\section{A one-column model of the breakdown threshold in thick films}

A film of thickness $t$ and area $A$ conducts once a defect path joins its two faces. In the model, each possible path is a straight column. Blocking barriers lie along it as a Poisson process with mean spacing $\xi_0$. Each barrier is bridged by one defect with probability $\theta$, independently of the others. The defect density per unit column length is therefore $\rho=\theta/\xi_0$, and every barrier is bridged at $\rho_c=1/\xi_0$, so that $\theta=\rho/\rho_c$.

A column spans the film if all its barriers are bridged. With $\lambda=t/\xi_0$, summing over the number $k$ of barriers gives
\begin{equation}
P=\sum_{k=0}^{\infty}e^{-\lambda}\frac{\lambda^k}{k!}\,\theta^k
=e^{-\lambda(1-\theta)}=e^{-t/\xi},\qquad
\xi=\frac{\xi_0}{1-\rho/\rho_c}.
\end{equation}
The length $\xi$ is the mean spacing of the unbridged barriers, and it diverges with exponent $\nu=1$.

At each fixed $\rho$ the area is divided into $N=A/\xi^2$ independent square cells, with one column per cell. The breakdown density $\rho_{BD}$ is defined as the lowest density at which the expected number of spanning cells, $M=NP$, equals one. For integer $N$ the probability that at least one cell spans is then $1-(1-1/N)^N$, which tends to $1-1/e=0.632$ as $N\to\infty$.

With $x=t/\xi$, the expected number is
\begin{equation}
M=\frac{A}{t^2}\,x^2e^{-x},\qquad
\frac{dM}{dx}=\frac{A}{t^2}\,x(2-x)e^{-x}.
\end{equation}
As $\rho$ grows, $x$ falls from $t/\xi_0$, and $M$ rises until $x=2$. For $t<2\sqrt{A}/e$ the equation $M=1$ has two roots, one on each side of $x=2$. The larger root $x_{BD}$ is reached first, provided that $x_{BD}<t/\xi_0$. Taking the square root of $M=1$ gives $x\,e^{-x/2}=t/\sqrt{A}$, hence
\begin{equation}
x_{BD}=-2\,W_{-1}\!\left(-\frac{t}{2\sqrt{A}}\right),\qquad
1-\frac{\rho_{BD}}{\rho_c}=\frac{\xi_0}{t}\,x_{BD}
=\frac{\xi_0}{t}\ln\frac{A}{\xi_{BD}^2},
\end{equation}
where $W_{-1}$ is the Lambert function on its branch below $-1$ and $\xi_{BD}=t/x_{BD}$.

\paragraph{Numbers.} The model is applied to a gate oxide on silicon carbide with $t=50$~nm and $A=0.1$~cm$^2$. The substrate enters no formula. An assumed spacing $\xi_0=0.5$~nm gives
\begin{equation}
x_{BD}=28.8,\qquad \xi_{BD}=1.73\ \mathrm{nm},\qquad
\frac{\rho_{BD}}{\rho_c}=0.712.
\end{equation}
The shift below $\rho_c$ is $1-\rho_{BD}/\rho_c=0.288$. Replacing $\xi_{BD}$ by $\xi_0$ inside the logarithm would raise it to 0.313. At breakdown an average column still holds $x_{BD}$ unbridged barriers, while the expected number of columns with none is one.

\paragraph{Comparison with the general statement.} Let $P=e^{-t/\xi}$ and $N=A/\xi^2$ hold with $\xi=\xi_0(1-\rho/\rho_c)^{-\nu}$ and $\nu>0$. The condition $M=1$ then gives
\begin{equation}
1-\frac{\rho_{BD}}{\rho_c}
=\left[\frac{\xi_0}{t}\ln\frac{A}{\xi_{BD}^2}\right]^{1/\nu}.
\end{equation}
The column model reproduces this formula exactly at $\nu=1$. The equation for $x_{BD}$ does not contain $\nu$ or $\xi_0$, so $\xi_{BD}$ is fixed by $t$ and $A$ alone. The exponent enters when $\xi_{BD}$ is converted into a density: an assumed $\nu=0.88$ changes the shift from 0.288 to 0.243. At fixed $A/t^2$ and $\xi_0$, $x_{BD}$ is constant and the shift scales as $t^{-1/\nu}$.

The plot below shows the shift against film thickness at fixed $A=0.1$~cm$^2$ and $\xi_0=0.5$~nm, for $\nu=1$ and $\nu=0.88$, together with the $\nu=1$ estimate that has $\xi_0$ in place of $\xi_{BD}$ inside the logarithm. The shift shrinks as the film gets thicker, and it does so faster for the smaller exponent. The estimate lies above the full $\nu=1$ result throughout, by a factor that grows with thickness.

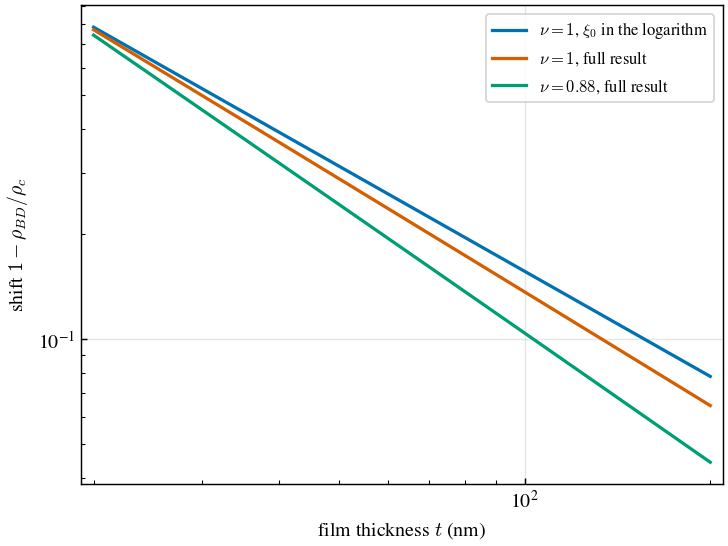

